SELECTIVE ADSORPTION: TWO BOUND LEVELS AND ONE REFLECTED BEAM

1. Conventions

H atoms of mass m and energy E_i = ½ħ²k_i²/m strike a rigid, periodic NaF(001) surface. Energy zero: atom at rest far from the surface. The polar angle θ is measured from the surface normal. K is the surface-parallel part of the incident wavevector, with |K| = k_i sin θ.

Ideal bulk termination gives a square surface mesh of side a/√2. Take x and y along its sides, so that

G = b(p, q), p and q integers, b = 2π√2/a.

With a = 4.63 Å (compiled value, Wikipedia), b = 1.92 Å⁻¹. For m = 1.008 amu the natural kinetic energy is

ε = ½ħ²b²/m = 7.64 meV.

Write κ = K/b.

The model potential has one corrugation amplitude:

V(R, z) = V₀(z) + 2V₁(z)[cos(bx) + cos(by)].

V₀ has real, orthonormal bound states φₙ(z) with energies Eₙ < 0. Two of them enter, with assumed energies E₀ = −12 meV and E₁ = −4 meV.

2. The two closed-channel states

Keep

A: G_A = b(0, 1), level n = 1
B: G_B = b(1, 1), level n = 0.

Each state is a plane wave exp[i(K + G)·R] times φₙ(z). Their energies without mutual coupling are

e_A = ε[κ_x² + (κ_y + 1)²] + E₁
e_B = ε[(κ_x + 1)² + (κ_y + 1)²] + E₀.

The lateral average of exp(−iG_A·R) V exp(iG_B·R) selects the Fourier coefficient V_(G_A−G_B), here V₁(z). Hence

v = ⟨1|V₁|0⟩,

independent of K. If V₁ did not depend on z, orthogonality of φ₀ and φ₁ would give v = 0. Assume v = 0.5 meV.

3. Adding the specular beam

Keep one open channel, the specular beam. V has a Fourier coefficient at G_A but none at G_B, so the beam couples directly to A alone. Let this coupling w be real, nonzero and independent of energy and K. Let the incoming amplitude be 1, the outgoing amplitude r, both normalised to flux, with r = 1 when w = 0. For time dependence exp(−iEt/ħ) the model equations are

(E − e_A)c_A − v c_B = w(1 + r)/2
(E − e_B)c_B − v c_A = 0
r = 1 − i w c_A.

Here E = E_i. Put γ = w² and D = (E − e_A)(E − e_B) − v². Eliminating c_A and c_B gives

r = [D − iγ(E − e_B)/2] / [D + iγ(E − e_B)/2].

For real E, numerator and denominator are complex conjugates, so |r| = 1. The resonance shows in the phase. Define it by r = −1, a reversal of the outgoing amplitude.

Case v = 0. The factor E − e_B cancels and

r = (E − e_A − iγ/2)/(E − e_A + iγ/2).

Then r = −1 at E = e_A. This is the resonance condition for A. State B satisfies its own energy condition at E = e_B but leaves no trace in r, because the beam does not reach it.

Case v ≠ 0. Now r = −1 precisely when D = 0, since D = −v² ≠ 0 at E = e_B. The two resonances are

E± = (e_A + e_B)/2 ± √[(e_A − e_B)²/4 + v²].

Their separation at fixed K is

E₊ − E₋ = √[(e_A − e_B)² + 4v²].

It is smallest at e_A = e_B, where it equals 2|v|. The coupling w sets how fast the phase turns, not where r = −1.

4. Locating the crossing

Setting e_A = e_B removes κ_y:

κ_x = ½[(E₁ − E₀)/ε − 1] = 0.0238.

For a crossing energy E_c = 25 meV, the condition e_A = E_c then gives, on the branch κ_y > 0,

κ_y = −1 + √[(E_c − E₁)/ε − κ_x²] = 0.949.

The beam therefore arrives at θ = 31.63°, with K turned by 1.43° from +y towards +x.

At this K:

E₋ = 24.50 meV: r = −1, θ = 31.99°
E_c = 25.00 meV: r = +1, θ = 31.63°
E₊ = 25.50 meV: r = −1, θ = 31.28°

The angle changes because K is held fixed while k_i changes. The splitting is 1 meV.

With δ = E − E_c, the crossing has

r = (1 − ig/2)/(1 + ig/2), g = γδ/(δ² − v²).

The poles of g at δ = ±v each have residue γ/2: the two mixed states share the coupling of A equally.

Now move κ_x by η at fixed κ_y. The uncoupled separation is |e_A − e_B| = 2ε|η|:

η = 0: uncoupled zero, coupled 1 meV
η = 0.05: uncoupled 0.764 meV, coupled 1.26 meV
η = 0.1: uncoupled 1.53 meV, coupled 1.83 meV

For e_A − e_B = Δ > 0, expansion in v gives E₊ = e_A + v²/Δ + O(v⁴). The shift is of first order in |v| at the crossing and of second order at fixed nonzero Δ.

How do the two resonances exchange their character as K moves through the crossing? The plot shows E₊ and E₋ with the uncoupled energies e_A and e_B against η, at fixed κ_y = 0.949 and v = 0.5 meV. The uncoupled energies cross at η = 0, while E₊ and E₋ stay apart: the lower resonance runs close to e_B on the left and close to e_A on the right, and the upper one does the reverse.

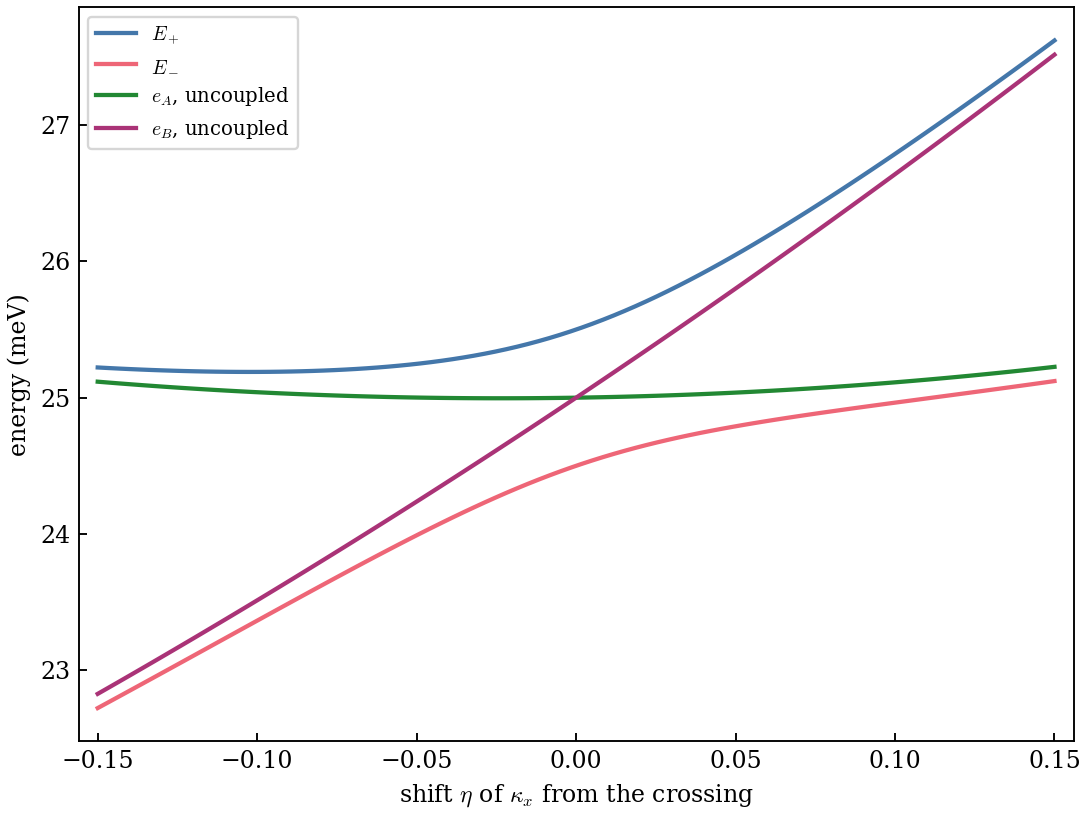

5. Comparison with the general statement

For level n in channel G, the uncoupled resonance condition is

½ħ²|K + G|²/m + Eₙ + E_rot = E_i.

E_rot is the energy transferred to rotation; for the H atom, treated here without internal excitation, E_rot = 0. At fixed E_i the condition is a circle in the K plane,

|K + G| = b√[(E_i − Eₙ − E_rot)/ε],

centred at −G. In units of b, the circles of A and B have radii 1.95 and 2.20 at E_c. They meet at the κ found above.

Subtracting two such conditions with E_rot = 0 gives

ħ²[K + ½(G + G′)]·(G − G′)/m = Eₙ′ − Eₙ.

For G ≠ G′ this is a straight line perpendicular to G − G′. It does not contain E_i, which is why κ_x above is independent of E_c.

For any two retained states the coupling is M = ⟨n|V_(G−G′)|n′⟩. At their crossing energy E_c the two-state energy matrix has eigenvalues E_c ± |M|, so

splitting at fixed K = 2|⟨n|V_(G−G′)|n′⟩|.

The three-amplitude model reproduces this for every nonzero v, without an expansion in v or w.

6. Energy scan at fixed direction

Keep θ and azimuth fixed instead. Then K grows as √E, and e_A and e_B move during the scan. At the crossing their slopes are

s_j = de_j/dE = ħ²K·(K + G_j)/(2mE_c), j = A, B.

Linearising D = 0 gives (1 − s_A)(1 − s_B)δ² = v². For s_A, s_B < 1,

ΔE_direction = 2|v|/√[(1 − s_A)(1 − s_B)] to first order in |v|.

Here s_A = 0.565 and s_B = 0.572, so this formula gives 2.32 meV. Solving D = 0 with the full K(E) gives 2.32 meV. Both exceed the fixed-K splitting of 1 meV. To extract |v| from a fixed-direction scan in this model, the slopes must be included.